# The Fowler–Nordheim law and its prefactor

**Result.** A degenerate emitter at zero temperature sends electrons through a triangular barrier with current density

$$J=A F^2 e^{-B/F},\qquad A=\frac{q^3 m_e}{8\pi h\, m_{ox}\,\phi},\qquad B=\frac{4\sqrt{2m_{ox}}\;\phi^{3/2}}{3\hbar q}.$$

This is the leading form for $F\to0$ under the premises below. You will reach it twice: by counting electrons that strike the barrier, and by computing the decay rate of standing waves. At each **Predict**, cover the lines that follow and commit to an answer.

## The model and its conventions

- $q>0$ is the elementary charge, $F>0$ the magnitude of the oxide field, and $J$ the magnitude of the current density.
- The axis $x$ points from the emitter into the oxide, which fills $0<x<t$. Energies are measured from the emitter's Fermi level.
- The emitter has one parabolic, isotropic valley of mass $m_e$ and two spin states. Its band bottom lies at $-\mu$.
- The barrier is $V(x)=\phi-qFx$, with $\phi$ an energy. Space charge in the oxide and the image force are left out.
- The in-plane wavevector $\mathbf k$ is conserved. In the barrier the mass is $m_{ox}$ along $x$ and $m_e$ in the plane.

The last premise gives the in-plane energy the same form on both sides, so the total energy splits everywhere into

$$E=E_x+\frac{\hbar^2k^2}{2m_e}.$$

The tunnelling problem then depends on $E_x$ alone. Occupied states have $E\le 0$, hence $E_x\le0$. Write $\varepsilon=-E_x$ for the depth of the normal energy below the Fermi level; it runs from 0 to $\mu$.

The worked case is a model gate stack: an oxide of 8 nm on a heavily doped n-type semiconductor, at 9 × 10⁶ V/cm. Its assumed parameters are $\phi=$ 3.1 eV, $\mu=$ 0.3 eV, $m_{ox}=$ 0.4 $m_0$ and $m_e=$ 0.3 $m_0$, where $m_0$ is the free-electron mass.

**Predict.** Does the oxide thickness enter the current?

An electron of depth $\varepsilon$ leaves the barrier where $V(x)=E_x$, at

$$x_e=\frac{\phi+\varepsilon}{qF}.$$

If $x_e<t$ for every occupied state, the barrier is a full triangle and $t$ drops out at fixed $F$. In the model, $x_e$ runs from 3.44 nm at the Fermi level to 3.78 nm at the band bottom. Both lie inside the oxide.

## Derivation 1: incident flux times transmission

### Step 1. Count the arrivals

The density of states in wavevector space is $2/(2\pi)^3$ per unit volume, and an electron approaches the interface with speed $v_x=\hbar^{-1}\,\partial E_x/\partial k_x$. Therefore $v_x\,dk_x=dE_x/\hbar$: the normal speed cancels against the normal density of states.

**Predict.** At fixed depth $\varepsilon$, how many in-plane states are occupied? Will the count grow linearly or as a square root?

The condition $E\le0$ reads $\hbar^2k^2/(2m_e)\le\varepsilon$. This is a disc of area $\pi k_{max}^2=2\pi m_e\varepsilon/\hbar^2$, linear in $\varepsilon$. With transmission probability $T(\varepsilon)$,

$$J=\frac{2q}{(2\pi)^3\hbar}\int_0^\mu\frac{2\pi m_e\varepsilon}{\hbar^2}\,T(\varepsilon)\,d\varepsilon
=\frac{q\,m_e}{2\pi^2\hbar^3}\int_0^\mu\varepsilon\,T(\varepsilon)\,d\varepsilon .$$

Electrons exactly at the Fermi level in normal energy meet the lowest barrier, but their disc has shrunk to a point.

### Step 2. Evaluate the barrier factor

This route takes the WKB transmission with unit prefactor, $T=e^{-G}$, where

$$G(\varepsilon)=2\int_0^{x_e}\kappa\,dx,\qquad \kappa(x)=\frac{\sqrt{2m_{ox}(\phi+\varepsilon-qFx)}}{\hbar}.$$

**Predict.** Which power of $\phi+\varepsilon$ appears? The base of the triangle grows as the first power and $\kappa$ as the square root.

Substitute $y=\phi+\varepsilon-qFx$, so that $dx=-dy/(qF)$:

$$G(\varepsilon)=\frac{2\sqrt{2m_{ox}}}{\hbar qF}\int_0^{\phi+\varepsilon}\sqrt y\,dy
=\frac{4\sqrt{2m_{ox}}}{3\hbar qF}(\phi+\varepsilon)^{3/2}.$$

At $\varepsilon=0$ this equals $B/F$. Call that number $\beta$.

### Step 3. Find the energy scale of the emitted electrons

The slope of $G$ at the Fermi level defines an energy $d$:

$$\frac1d=G'(0)=\frac{2\sqrt{2m_{ox}\phi}}{\hbar qF},\qquad d=\frac{\hbar qF}{2\sqrt{2m_{ox}\phi}}=\frac{2\phi}{3\beta}.$$

In the model, $d=$ 78.9 meV. Set $\varepsilon=d\,v$. Then

$$G=\beta\left(1+\frac{2v}{3\beta}\right)^{3/2}=\beta+v+\frac{v^2}{6\beta}+\dots$$

**Predict.** As $F\to0$ with $\phi$ and $\mu$ fixed, what remains of the exponent and of the upper limit?

Since $\beta\propto1/F$, the quadratic and higher terms vanish at fixed $v$. Since $d\propto F$, the upper limit $\mu/d$ tends to infinity. The function $G$ is convex, so $G\ge\beta+v$ and the integrand never exceeds $v\,e^{-\beta-v}$, which is integrable apart from its constant factor $e^{-\beta}$. Dominated convergence, applied after that factor is divided out, lets the limit pass under the integral. Throughout this limit the oxide is taken thick enough that $t>(\phi+\mu)/(qF)$.

### Step 4. Integrate

The leading integral is

$$\int_0^\mu\varepsilon\,T\,d\varepsilon\;\to\;d^2e^{-\beta}\int_0^\infty v\,e^{-v}dv=d^2e^{-B/F}.$$

**Predict.** Where does the $F^2$ come from?

One factor $d\propto F$ comes from the width of the energy window, the other from the disc area, which is proportional to depth. Inserting $d^2=\hbar^2q^2F^2/(8m_{ox}\phi)$ gives

$$J=\frac{q\,m_e}{2\pi^2\hbar^3}\,\frac{\hbar^2q^2F^2}{8m_{ox}\phi}\,e^{-B/F}
=\frac{q^3m_e}{16\pi^2\hbar\,m_{ox}\phi}\,F^2e^{-B/F}.$$

With $h=2\pi\hbar$ the denominator becomes $8\pi h\,m_{ox}\phi$, which is the stated $A$.

## Derivation 2: decay of standing waves by the golden rule

Now forget incident beams. Close the emitter with a distant wall on its far side, and do the same for the region beyond the barrier. Each side then has standing waves, and the barrier couples them weakly. The current is the total rate at which occupied emitter states decay.

### Step 1. Normalise the waves

At fixed $\mathbf k$ the problem is one-dimensional with energy $E_x$. Let $v_x$ be the classical speed in an allowed region and $u=\hbar\kappa/m_{ox}$ its counterpart in the barrier. Let $\tau_L$ and $\tau_R$ be the classical round-trip times on the left and right.

This route assumes that each turning point is smooth: across the turning region the potential is linear and the normal mass constant. The rise at the emitter is taken to add nothing to the barrier action. The WKB connection formula then joins

$$\psi_L=\frac{C}{\sqrt{v_x}}\cos\!\left(\int k_x\,dx-\frac\pi4\right)\quad\text{to}\quad \psi_L=\frac{C}{2\sqrt u}\,e^{-S_L(x)},$$

where the phase integral runs between $x$ and the turning point, and $S_L(x)$ is the integral of $\kappa$ from the turning point to $x$.

**Predict.** What fixes $C$?

Averaging $\cos^2$ to $1/2$ gives a norm of $\tfrac12C^2\int dx/v_x=\tfrac14C^2\tau_L$, because a round trip covers the region twice. Hence $C=2/\sqrt{\tau_L}$, and in the barrier

$$\psi_L=\frac{e^{-S_L}}{\sqrt{\tau_L u}},\qquad \psi_R=\frac{e^{-S_R}}{\sqrt{\tau_R u}}.$$

### Step 2. Find the decay rate

Bardeen's matrix element, evaluated at any plane inside the barrier, has magnitude

$$M=\frac{\hbar^2}{2m_{ox}}\left|\psi_L\psi_R'-\psi_R\psi_L'\right|.$$

To leading WKB order $\psi_L'=-\kappa\psi_L$ and $\psi_R'=+\kappa\psi_R$. The two terms add:

$$M=\frac{\hbar^2\kappa}{m_{ox}}\psi_L\psi_R=\frac{\hbar\,e^{-S}}{\sqrt{\tau_L\tau_R}},\qquad S=S_L+S_R=\int\kappa\,dx .$$

The position of the plane has dropped out. Semiclassical quantisation gives a density of right-hand levels $\tau_R/(2\pi\hbar)$ at fixed $\mathbf k$ and spin.

**Predict.** Which of the two round-trip times will survive in the decay rate?

The golden rule gives

$$\Gamma=\frac{2\pi}{\hbar}M^2\frac{\tau_R}{2\pi\hbar}=\frac{e^{-2S}}{\tau_L}.$$

The collector's size cancels. What remains is one attempt per round trip in the emitter, with success probability $e^{-2S}$. The unit prefactor, a premise in the first route, is here a consequence of the smooth turning points.

### Step 3. Sum over emitter states

The emitter's level density at fixed $\mathbf k$ and spin is $\tau_L/(2\pi\hbar)$, so $\tau_L$ cancels as well. Label the states by $\mathbf k$ and by the depth $w=-E$ of the *total* energy:

$$J=\frac{q}{\pi\hbar}\int dw\int\frac{d^2k}{(2\pi)^2}\,e^{-2S}.$$

The barrier seen by such a state has height $H=\phi+w+\hbar^2k^2/(2m_e)$ above its normal energy.

### Step 4. Get the action from the other axis

The action $S$ is the area under the curve $\kappa(x)$. Measure it with horizontal strips: solve $\hbar^2\kappa^2/(2m_{ox})=H-qFx$ for $x$, and integrate over $\kappa$ up to $\kappa_0=\sqrt{2m_{ox}H}/\hbar$.

**Predict.** The integrand is now a polynomial. What fraction of the rectangle $\kappa_0 H/(qF)$ does the area fill?

$$2S=\frac{2}{qF}\int_0^{\kappa_0}\left(H-\frac{\hbar^2\kappa^2}{2m_{ox}}\right)d\kappa=\frac{2}{qF}\cdot\frac23H\kappa_0=\frac{4\sqrt{2m_{ox}}\,H^{3/2}}{3\hbar qF}.$$

The fraction is two thirds. The derivative $d(2S)/dH=2\kappa_0/(qF)$ equals $1/d$ at $H=\phi$, with the same $d=\hbar qF/(2\sqrt{2m_{ox}\phi})$. To leading order for $F\to0$,

$$2S=\frac BF+\frac wd+\frac{\hbar^2k^2}{2m_ed}.$$

### Step 5. Two elementary integrals

In this limit $d\ll\mu$, so both integration ranges extend to infinity.

**Predict.** The first derivation had the integral of $v\,e^{-v}$. What replaces it?

An exponential in $w$ and a Gaussian in $\mathbf k$:

$$\int_0^\infty e^{-w/d}dw=d,\qquad \int\frac{d^2k}{(2\pi)^2}e^{-\hbar^2k^2/(2m_ed)}=\frac{m_ed}{2\pi\hbar^2}.$$

Their product gives

$$J=\frac{q}{\pi\hbar}\,d\,\frac{m_ed}{2\pi\hbar^2}\,e^{-B/F}=\frac{q\,m_e\,d^2}{2\pi^2\hbar^3}\,e^{-B/F}
=\frac{q^3m_e}{8\pi h\,m_{ox}\phi}\,F^2e^{-B/F}.$$

## Numbers for the model stack

The assumed parameters give $A=$ 3.73 × 10⁻⁷ A/V² and $B=$ 2.36 × 10⁸ V/cm.

| $F$ (V/cm) | $B/F$ | $J$ (A/cm²) |
|---|---|---|
| 8 × 10⁶ | 29.5 | 3.77 × 10⁻⁶ |
| 9 × 10⁶ | 26.2 | 1.26 × 10⁻⁴ |
| 10⁷ | 23.6 | 0.00214 |

**Predict.** Does the closed law lie above or below the integral from which it came, $J=\frac{q m_e}{2\pi^2\hbar^3}\int_0^\mu\varepsilon e^{-G}d\varepsilon$?

Above. The law replaces a convex exponent by its tangent, and it extends a positive integrand to infinite depth. Both changes raise the current.

The two effects can be separated. For $\mu\to\infty$, the term $v^2/(6\beta)$ lowers the integral by $\int_0^\infty v^3e^{-v}dv/(6\beta)=1/\beta$, so the leading correction factor is $1-F/B$, or 0.962 here. With the linear exponent and finite $\mu$, the factor is

$$1-\left(1+\frac\mu d\right)e^{-\mu/d},$$

or 0.893 here. Numerical integration with both effects present gives 0.873 times the closed law, a current density of 1.10 × 10⁻⁴ A/cm².

Step 3 of Derivation 1, the limit $F\to0$, is tested at finite field by plotting these three factors against $F$, with $\phi=$ 3.1 eV, $\mu=$ 0.3 eV and $m_{ox}=$ 0.4 $m_0$ held fixed. All three move towards 1 as the field falls. The convex exponent makes the larger correction at the low-field end, the finite band depth at the high-field end.

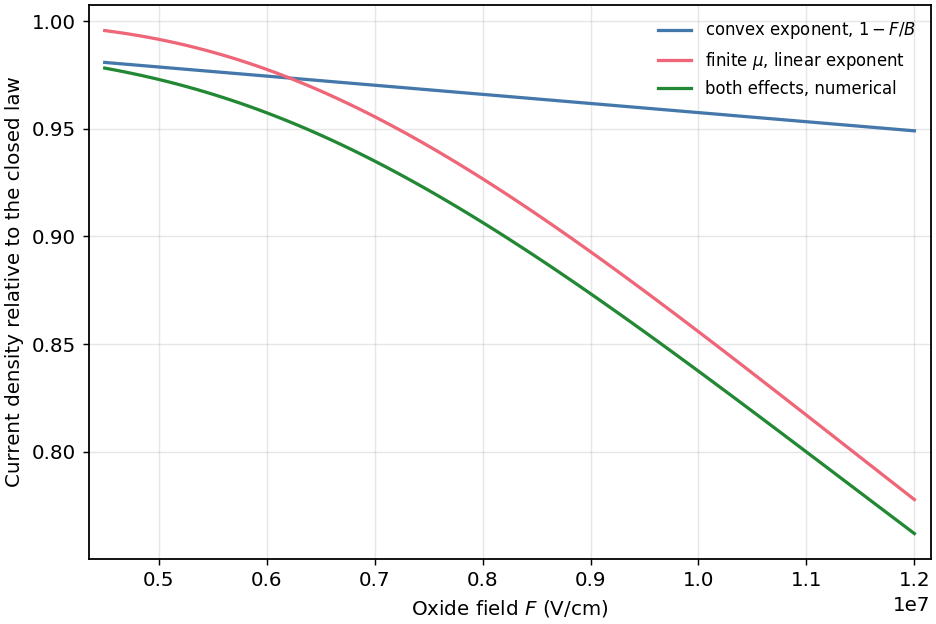

## What each route assumes

**Both routes** use zero temperature, one parabolic valley, a uniform oxide field, conserved $\mathbf k$, the in-plane barrier mass $m_e$, and exit points inside the oxide. Both need empty final states at the emitted energies. Both take the leading order for $F\to0$ at fixed $\phi$ and $\mu$.

**The flux route** further assumes $T=e^{-G}$ with unit prefactor, and that an electron which has crossed the barrier is collected without return. It needs no far walls and no round-trip times.

**The golden-rule route** further assumes weak coupling, WKB waves with smooth turning points on both sides, an emitter-side rise that adds nothing to $S$, and closely spaced collector levels. It derives the unit prefactor from these.

## Test yourself

**1. How steep is the law?** Find $d\ln J/d\ln F$.

*Answer.* From $\ln J=\ln A+2\ln F-B/F$ the slope is $2+B/F$. In the model it is 28.2 at 9 × 10⁶ V/cm.

**2. Which mass is really in the numerator?** Let the barrier mass be $m_{ox}$ in every direction, with $\mathbf k$ still conserved.

*Answer.* The decay constant now obeys $\kappa^2=2m_{ox}(V-E)/\hbar^2+k^2$, so $H=\phi+w+\hbar^2k^2/(2m_{ox})$. The Gaussian integral becomes $m_{ox}d/(2\pi\hbar^2)$, and

$$A_{iso}=\frac{q^3}{8\pi h\,\phi}.$$

The emitter mass has gone. The numerator of $A$ thus holds the barrier's in-plane mass, which the main model sets equal to $m_e$. For the assumed masses, $A_{iso}/A=m_{ox}/m_e=$ 1.33.

**3. Can a straight-line plot yield $\phi$ without $m_{ox}$?** Plot $\ln(J/F^2)$ against $1/F$, with $J$ following the law and $m_e$ known.

*Answer.* The slope is $-B$ and the intercept $\ln A$, with $A$ and $F$ expressed in consistent units. In the product $AB^2$ the mass $m_{ox}$ cancels:

$$AB^2=\frac{4q\,m_e\phi^2}{9\pi h\hbar^2}\quad\Longrightarrow\quad \phi=\frac{3\hbar B}{2}\sqrt{\frac{\pi hA}{q\,m_e}}.$$

The model's $A$ and $B$ return $\phi=$ 3.10 eV, the value put in.